\section*{Ballistic mixing of a marker: depth variance from displacement counting}

\subsection*{Premises and conventions}

Depth $z$ is measured along the surface normal. Angle brackets denote averages over relocations, over marker atoms or over irradiation histories, as the argument shows. The fluence $F$ is the number of ions per unit surface area. The target has $N$ atoms per unit volume.

\begin{enumerate}
\item \textbf{Damage energy.} $F_D$ is the mean damage energy per ion and unit depth. It is uniform over the layer in which the marker spreads and constant during irradiation. The irradiation is laterally uniform.
\item \textbf{Displacement count.} An ion of damage energy $T\ge 5E_d/2$ displaces $\tfrac45\,T/(2E_d)$ atoms (modified Kinchin--Pease law), where $E_d$ is the displacement energy. All ions satisfy this condition, and the displacements are distributed in depth as the damage energy is.
\item \textbf{Equal shares.} A marker atom is displaced as often, on average, as a host atom at the same depth.
\item \textbf{Relocations.} Each displacement moves its atom by a vector of length $\ell$ and isotropic direction. Length and direction are independent. The vectors of successive relocations are independent of one another and of the number of relocations, and all have the same distribution, with finite $L_2=\langle \ell^2\rangle$.
\item \textbf{No other transport.} Marker atoms move by these relocations alone, and none reaches the surface.
\end{enumerate}

\subsection*{Step 1: relocations per atom}

The count in premise 2 is linear in $T$. Averaging over ions and resolving in depth therefore replaces $T$ by $F_D$, which gives the number of displacements per ion and unit depth:
\begin{equation}
\nu=\frac45\,\frac{F_D}{2E_d}=\frac{2F_D}{5E_d}.
\label{eq:nu}
\end{equation}
Take a slice of area $A$ and thickness $dz$. It receives the effect of $AF$ ions, hence $AF\nu\,dz$ displacements, and it holds $NA\,dz$ atoms. By premise 3 the mean number of relocations of a marker atom is the ratio
\begin{equation}
n=\frac{AF\nu\,dz}{NA\,dz}=\frac{2F_DF}{5NE_d}.
\label{eq:n}
\end{equation}
Since $F_D$ is uniform, $n$ does not depend on where earlier relocations have taken the atom.

\subsection*{Step 2: depth variance of one relocation}

Let $\theta$ be the angle between the relocation and the $z$ axis, and $u=\cos\theta$. The depth step is $\Delta z=\ell u$. For isotropic directions $u$ is uniform on $[-1,1]$ with density $\tfrac12$, so
\begin{equation}
\langle u\rangle=\frac12\int_{-1}^{1}u\,du=0,\qquad
\langle u^2\rangle=\frac12\int_{-1}^{1}u^2\,du=\frac13 .
\end{equation}
Length and direction are independent, hence
\begin{equation}
\langle\Delta z\rangle=0,\qquad
\langle(\Delta z)^2\rangle=\langle\ell^2\rangle\langle u^2\rangle=\frac{L_2}{3}.
\label{eq:step}
\end{equation}

\subsection*{Step 3: sum over a random number of relocations}

An atom relocated $K$ times has the total depth shift $Z=\sum_{i=1}^{K}\Delta z_i$. For fixed $K=k$,
\begin{equation}
\langle Z^2\rangle_k=\sum_{i=1}^{k}\langle(\Delta z_i)^2\rangle
+\sum_{i\ne j}\langle\Delta z_i\rangle\langle\Delta z_j\rangle
=\frac{kL_2}{3}.
\end{equation}
The cross terms factorise by independence and vanish by \eqref{eq:step}. Likewise $\langle Z\rangle_k=0$ for every $k$. Averaging over $K$, with $\langle K\rangle=n$, gives
\begin{equation}
\langle Z\rangle=0,\qquad \sigma^2\equiv\langle Z^2\rangle=\frac{nL_2}{3}.
\label{eq:walk}
\end{equation}
The variance depends on the distribution of $K$ through its mean alone, because the mean step is zero.

\subsection*{Step 4: diffusion notation}

Let a profile $c(z,t)$ obey $\partial c/\partial t=D\,\partial^2c/\partial z^2$ with constant $D$, unit area and a tail that decays fast enough for boundary terms to vanish. Two integrations by parts give
\begin{equation}
\frac{d}{dt}\int z\,c\,dz=0,\qquad
\frac{d}{dt}\int z^2c\,dz=D\int z^2\frac{\partial^2c}{\partial z^2}\,dz
=2D\int c\,dz=2D .
\end{equation}
The centroid stays fixed and the variance grows by $2Dt$ in time $t$. Equating this gain to \eqref{eq:walk} defines the mixing parameter $Dt$. Inserting \eqref{eq:n},
\begin{equation}
\boxed{\,2Dt=\sigma^2=\frac13\,L_2\,\frac{2F_DF}{5NE_d}
=\frac{2}{15}\,\frac{F_DL_2F}{NE_d}\,}
\label{eq:main}
\end{equation}
At constant ion flux $J$, $F=Jt$ and
\begin{equation}
D=\frac{J F_D L_2}{15\,N E_d}.
\end{equation}
Thus $D$ is proportional to the flux, while $Dt$ depends on flux and time through the fluence alone.

If the marker has initial variance $\sigma_0^2$ and the shifts are independent of the initial depth, variances add:
\begin{equation}
\sigma_f^2=\sigma_0^2+2Dt .
\label{eq:add}
\end{equation}

\subsection*{Step 5: shape of the broadening function}

Equation \eqref{eq:main} fixes the variance, not the shape. For the shape, add the premise that $K$ is Poisson distributed with mean $n$. With $g(q)=\langle e^{iq\Delta z}\rangle$,
\begin{equation}
\langle e^{iqZ}\rangle=\sum_{k=0}^{\infty}e^{-n}\frac{n^k}{k!}\,g(q)^k
=\exp\{n[g(q)-1]\}.
\end{equation}
Let $L_4=\langle\ell^4\rangle$ be finite. Isotropy gives $\langle u^4\rangle=\tfrac15$ and makes the odd moments vanish, so for small $q$
\begin{equation}
\ln\langle e^{iqZ}\rangle=-\frac{q^2}{2}\,\frac{nL_2}{3}
+\frac{q^4}{24}\,\frac{nL_4}{5}+o(q^4).
\label{eq:cum}
\end{equation}
The coefficient of $-q^2/2$ reproduces \eqref{eq:walk}. The coefficient of $q^4/24$ is the fourth cumulant. Divided by $\sigma^4$, it is the excess kurtosis
\begin{equation}
\gamma=\frac{nL_4/5}{(nL_2/3)^2}=\frac{9L_4}{5nL_2^2}\ \ge\ \frac{9}{5n}.
\label{eq:kurt}
\end{equation}
The bound follows from $L_4-L_2^2=\langle(\ell^2-L_2)^2\rangle\ge0$, with equality for a single relocation length. Replacing $q$ by $q/\sigma$ in \eqref{eq:cum} and letting $n\to\infty$ leaves $-q^2/2$: the scaled broadening function tends to a Gaussian. At finite $n$ it has positive excess kurtosis, but its variance is still \eqref{eq:main}.

\subsection*{Numerical illustration: Ta marker in Cu under Kr$^+$}

Consider a model of a thin Ta marker in Cu, irradiated with 50 keV Kr$^+$ to a fluence of 20 ions per nm$^2$. The initial standard deviation of the marker is given as 0.5 nm. The model parameters are all assumed:
\begin{itemize}
\item atomic density $N=85$ nm$^{-3}$;
\item damage energy per unit depth $F_D=2$ keV/nm, uniform over a layer 12 nm thick with the marker at its centre;
\item displacement energy $E_d=30$ eV;
\item root mean square relocation length $\sqrt{L_2}=1$ nm.
\end{itemize}

The damage energy deposited in the layer is $F_D$ times its thickness, 24 keV per ion, which is less than the ion energy.

From \eqref{eq:n}, each marker atom is relocated on average
\begin{equation}
n=\frac{2F_DF}{5NE_d}=6.27
\end{equation}
times. Equation \eqref{eq:main} then gives
\begin{equation}
2Dt=\frac{nL_2}{3}=2.09\ \mathrm{nm^2},\qquad
Dt=1.05\ \mathrm{nm^2},\qquad
\sigma=1.45\ \mathrm{nm}.
\end{equation}
With the initial width, \eqref{eq:add} gives a final standard deviation
\begin{equation}
\sigma_f=\sqrt{\sigma_0^2+2Dt}=1.53\ \mathrm{nm}.
\end{equation}
Three final standard deviations are less than the half thickness of the uniform layer, 6 nm. For Poisson distributed relocations, \eqref{eq:kurt} sets the excess kurtosis of the broadening function to at least 0.287. These values are results of the model with its assumed parameters.

The final width $\sigma_f$ stays close to the initial width $\sigma_0$ at low fluence and approaches the mixing width $\sigma\propto\sqrt F$ at high fluence; the two contributions are equal at 2.39 ions per nm$^2$, marked by the vertical line. The standard deviations are plotted against fluence on logarithmic axes, with $\sigma_0=0.5$ nm, $N=85$ nm$^{-3}$, $F_D=2$ keV/nm, $E_d=30$ eV and $\sqrt{L_2}=1$ nm held fixed.

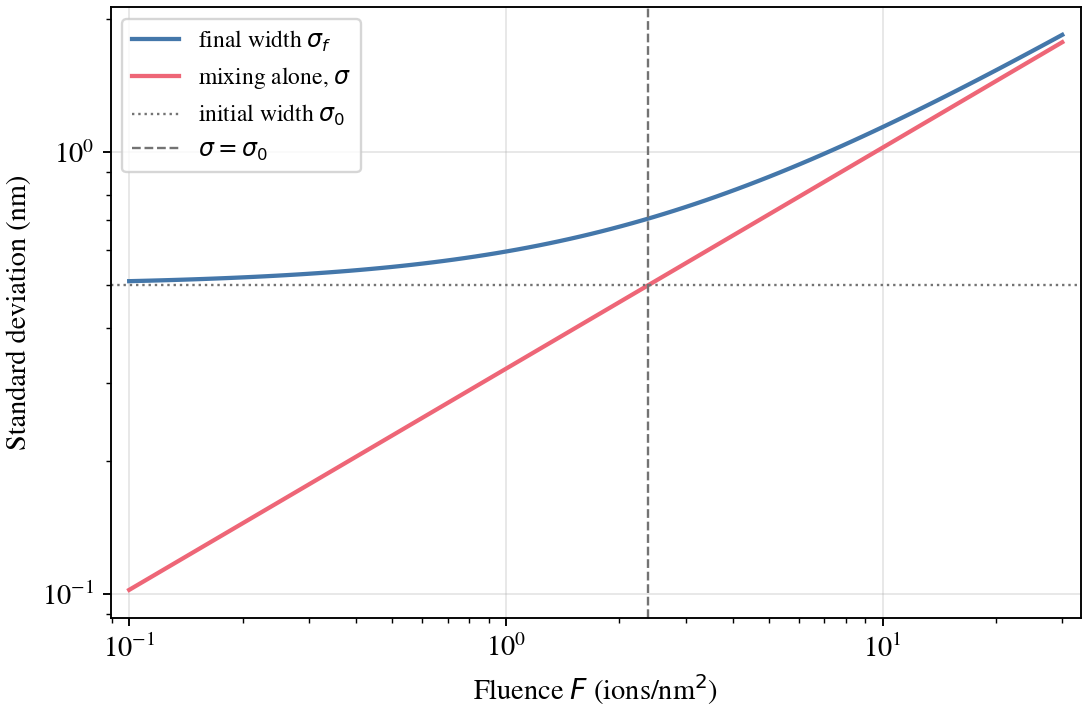

